NO C54 NUCLEUS IN A NARROW TiSi₂ LINE

The annotated passage

"In a C49 film whose grain boundaries meet in threes there are two junctions per grain. If each junction is active with a small probability p, a line of width w and length L, wider than the grains, has no C54 nucleus with probability

P₀ = exp(−2pwL/A),

where A is the mean grain area. Find A and p from the counts below."

The model behind it: C54 nucleates at active triple junctions and nowhere else, junctions are active independently of one another, and all lines receive the same anneal. The lines are cut from one C49 film with a statistically homogeneous grain pattern, and they lie far enough apart to count as independent. A line with at least one nucleus is read as transformed.

The data are made for this exercise and rounded as counts and readings are.

Film: four square frames of side 4 µm. F is the number of grain pieces in the frame, cut ones included, and B is the number of points where a grain boundary meets the frame.
Frame 1: F = 566, B = 108
Frame 2: F = 558, B = 104
Frame 3: F = 571, B = 111
Frame 4: F = 562, B = 105

Lines: width w = 1.00 µm with a standard uncertainty of 0.02 µm common to all lines; M = 200 lines of each length; k is the number left without C54.
L = 10 µm: k = 149
L = 20 µm: k = 125
L = 40 µm: k = 70
L = 80 µm: k = 29

Comment 1, at "two junctions per grain"

The count has an edge term. Let T be the number of triple junctions inside a frame. Suppose that every piece is free of holes, that F > 1, and that no junction lies on the frame. The vertices are the T junctions and the B points on the frame. With E edges, and the outside not counted as a face, Euler's relation reads

(T + B) − E + F = 1.

Three edges end at each vertex and each edge has two ends, so 3(T + B) = 2E. Eliminating E gives

T = 2F − B − 2.

Frame corners change nothing: counted as vertices, they add one vertex and one edge each.

A brick wall tests the edge term. Take an even number r of rows in a rectangular frame, with z whole bricks in every odd row, and z − 1 whole bricks and two halves in every even row. Then F = r(z + 1/2) and B = 2(r − 1) + (z − 1) + z. Each of the r − 1 horizontal joints carries (z − 1) + z triple junctions, so T = (r − 1)(z − 1 + z), which is what the formula gives.

When the frame grows so that B/F vanishes, T/F tends to two. There are 1/A grains per unit area, hence the junction density is ρ = 2/A.

Comment 2, at "mean grain area"

A is the arithmetic mean over grains, since it stands for area divided by number. If each grain is given the diameter D of the circle of equal area, then A = (π/4)⟨D²⟩ = (π/4)(⟨D⟩² + Var D). Squaring the mean diameter therefore loses the term with Var D and makes A too small whenever the grains differ in size.

Comment 3, at "wider than the grains"

For a line cut from a homogeneous film, the mean number of junctions in the line is n = ρwL = 2wL/A at any width, because ρ is a mean density and A belongs to the film.

The width matters if A is instead taken as wL/F, from the pieces in the line. Let b be the mean spacing of the boundaries that reach an edge. A long line has B = 2L/b, and Comment 1 gives

lim T/F = 2[1 − A/(wb)].

Two junctions per piece then require w ≫ A/b. If every boundary runs across from edge to edge, then B = 2(F − 1) and T = 0: such a line has no triple junction at all.

Comment 4, at the exponential

A line with N junctions has no active one with probability (1 − p)^N. Two steps separate this from exp(−pn): the logarithm is expanded, and N is replaced by its mean n.

Put μ = −ln(1 − p) = p + p²/2 + … and Var N = fn. The cumulant expansion of the average over N is

ln⟨(1 − p)^N⟩ = −μn + μ²fn/2 − … = −pn[1 + (1 − f)p/2 + …],

provided that the higher cumulants of N also grow in proportion to n. The exponent is thus right to relative order p. For P₀ itself to have a small relative error, p²n|1 − f|/2 must be small too.

A check: let N be binomial, with m sites each occupied with probability q. Then n = mq, f = 1 − q, and the average is (1 − qp)^m. Its logarithm begins −mqp − mq²p²/2, in agreement with the bracket.

Comment 5, at "find A"

Comment 1 turns each pair (F, B) into a junction count: T = 1022, 1010, 1029 and 1017. Their mean is T̄ = 1019.5. With ν the number of frames, the scatter of the four values gives the standard error of the mean,

σ_T = √[Σ(T − T̄)²/(ν(ν − 1))] = 4.0.

With S the area of a frame,

A = 2S/T̄ = 0.0314 µm², with standard uncertainty 1.2 × 10⁻⁴ µm².

The circle of this area has a diameter of 0.200 µm. The relative uncertainty of A equals that of T̄, 0.39 %, because δA/A = −δT̄/T̄ to first order.

Comment 6, at "find p": what the lines determine

The lengths enter through P = exp(−λL) with λ = 2pw/A. The line counts alone therefore fix λ, and with w known they fix p/A; the frames are needed to separate p from A.

Each k is binomial with M trials and probability P. Apart from a constant, the log-likelihood is

ℓ(λ) = Σ[−kλL + (M − k) ln(1 − e^(−λL))],

and setting its derivative to zero gives

Σ L(MP − k)/(1 − P) = 0.

The same sum can be written Σ[(M − k)L/(e^(λL) − 1) − kL]. For the present counts it falls steadily from +∞ to a negative value as λ grows from zero, so there is one root:

λ = 0.0253 per µm.

Comment 7, at the counts k: how their errors reach λ

Let the counts depart from their expected values MP by δk. Linearise the condition of Comment 6 about k = MP. The derivatives of the factors 1/(1 − P) drop out there, since they multiply zero, and what remains is

δλ = −(1/J) Σ L δk/(1 − P), with J = Σ ML²P/(1 − P).

One untransformed line more at L = 80 µm lowers λ by 0.64 %; one more at L = 10 µm lowers it by 0.31 %.

The counts are independent with variances MP(1 − P). Hence

Var λ = (1/J²) Σ L²·MP(1 − P)/(1 − P)² = 1/J.

At the fitted λ this gives σ_λ = 0.0013 per µm, or 5.2 % of λ.

Comment 8, at "find p": the value and its error

Since λ = 2pw/A and A = 2S/T̄,

p = λA/(2w) = λS/(T̄w) = 3.97 × 10⁻⁴.

To first order, with S taken as free of error,

δp/p = δλ/λ − δT̄/T̄ − δw/w.

The three errors come from separate measurements and are taken as independent, so their relative variances add:

(σ_p/p)² = (σ_λ/λ)² + (σ_T/T̄)² + (σ_w/w)².

The contributions are 5.2 % from the line counts, 0.39 % from the frames and 2.0 % from the width. Together they make 5.6 %, so σ_p = 2.2 × 10⁻⁵. The line counts contribute most.

The errors of A and p are correlated: too high a T̄ lowers both by the same fraction. In the ratio p/A it cancels.

Comment 9, at "small probability p"

The inferred p can now be put back into Comment 4. For 0 ≤ f ≤ 1 the leading correction to the exponent is at most the fraction p/2. This is less than a hundredth of the relative uncertainty of p, so the exponential form suffices for these data.

Comment 10, at the fit as a whole

The fitted λ predicts the following mean numbers of untransformed lines, beside the counts:
L = 10 µm: 155.3 against 149
L = 20 µm: 120.6 against 125
L = 40 µm: 72.7 against 70
L = 80 µm: 26.5 against 29

The sum χ² = Σ(k − MP)²/[MP(1 − P)] is 2.0. With four counts and one fitted parameter its large-sample mean is three if the model holds. The value found lies below that mean, so this test gives no reason to reject a single λ for all four lengths.

The counted fractions k/M are compared with the fitted P = exp(−λL) over the line length, for w = 1.00 µm and M = 200 lines of each length. The outer curves lie one binomial standard deviation, √[P(1 − P)/M], above and below the fit. The point at L = 10 µm falls practically on the lower of them, and the other three lie between the two.

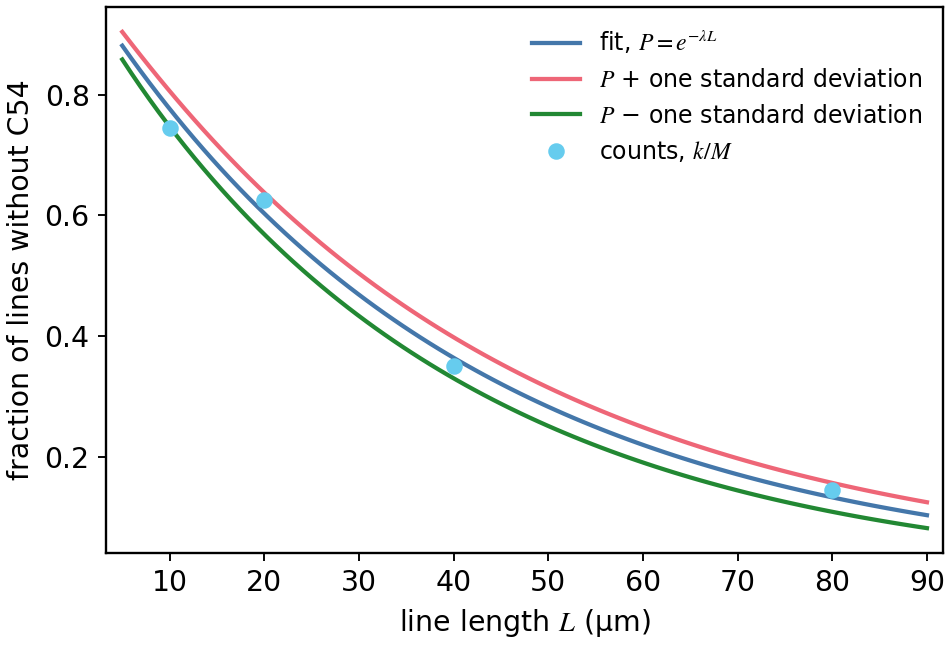

Comment 11, at F: cut pieces are not whole grains

If every piece in a frame is counted as a grain, A is replaced by S/F̄, where F̄ is the mean of F. The inferred p is then multiplied by T̄/(2F̄) = 0.903, which makes it 9.7 % too low. This bias exceeds the whole standard uncertainty found in Comment 8. More lines would not remove it, because it does not come from the line counts.

The remedy follows from T/2 = F − B/2 − 1. If each cut piece meets the frame along one stretch, there are B cut pieces. Each then counts as half a grain, and one is subtracted from the total.

Comment 12, at the lengths L: which one tells most

One line of length L adds L²/(e^(λL) − 1) to J. With x = λL this is x²/(e^x − 1), divided by λ². Its derivative has the sign of 2(1 − e^(−x)) − x. That function is concave, vanishes at x = 0 and starts with slope 1, so it has one positive zero, where the contribution is largest:

x = 2(1 − e^(−x)), hence x = 1.59.

For the fitted λ the most informative length is 63.0 µm, at which a fraction 0.203 of the lines is expected to stay untransformed. Much shorter lines nearly all stay C49 and much longer ones nearly all transform; in both limits x²/(e^x − 1) tends to zero.

Comment 13, at the use of the result

The length at which one line in 100 is expected to have no nucleus is

L = ln(100)/λ = 182 µm,

with the relative uncertainty of λ, 5.2 %. Neither A nor p is needed for it at the measured width. For another width w′ cut from the same film and given the same anneal, λ′ = λw′/w; A cancels again, while the error of w enters.